X-rays at 1.54 Å drive the electrons of silicon far above most of their resonances, so the susceptibility is negative and follows the electron density. Two of its Fourier components matter for the 111 reflection: the mean, $\chi_0$, and the one with the period of the planes, $\chi_h$. The curves follow from a two-wave calculation for a thick, perfect crystal cut parallel to these planes.

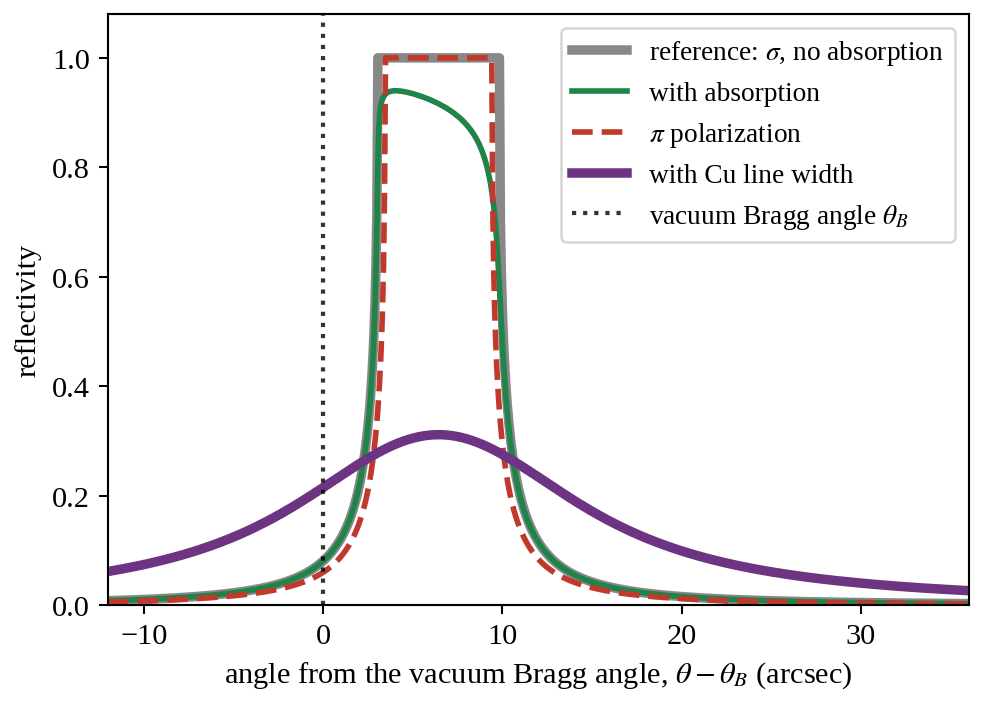

**Position and width.** The mean refracts the beam and shifts the reflection. The periodic part couples the incident and reflected waves, opening a range in which no wave propagates inwards and, without absorption, everything returns. The edges of the grey plateau lie at

$$\theta-\theta_B=\frac{|\chi_0|\pm|\chi_h|}{\sin 2\theta_B}.$$

Read off both edges and divide their sum by their difference. The result is $|\chi_0|/|\chi_h|$, which should equal $112/59\approx1.9$: all electrons in the cubic cell over those scattering effectively in phase. Since electron density is never negative, this ratio cannot fall below one. In this model, the dotted line can therefore touch the plateau's lower edge, but never lie inside it.

**Polarization.** For $\pi$ polarization, the electric fields of the two beams are inclined by $2\theta_B$, so the coupling shrinks by $\cos2\theta_B=0.88$. The mean is unaffected, and both red edges move inwards equally. Far out on the flanks, reflectivity goes as the coupling squared, so red lies about 23% below grey.

**Absorption.** The green curve does the opposite: it merges with grey on the flanks but departs from it across the plateau. There the two beams form a strong standing wave. At the low-angle edge its nodes lie at the centres of the atomic double layers; towards the high-angle edge its antinodes move there, and more energy is absorbed. This gives the green top its slope.

**Line width.** A relative wavelength spread of $3\times10^{-4}$, a rough value for one component of the copper Kα doublet, spreads the Bragg angle by

$$3\times10^{-4}\tan\theta_B\approx7.6\times10^{-5}\ \text{rad}\approx16\ \text{arcsec}.$$

Compare that with the grey plateau. For a Lorentzian line centred on it, the fraction of wavelengths totally reflected is

$$\frac{2}{\pi}\arctan\frac{\text{plateau width}}{16\ \text{arcsec}}\approx0.26.$$

The purple maximum stands somewhat higher; the difference is supplied by wavelengths reflected partially, on the grey flanks.

**The scale.** Line width dominates the measured shape throughout the range drawn, lowering the top and lifting the distant flanks. Refraction matters for position, with a shift almost as large as the plateau is wide. The two smaller effects divide the angles between them: well inside the plateau absorption counts and polarization does not; far outside, polarization counts and absorption is negligible. Only near the edges must both be kept.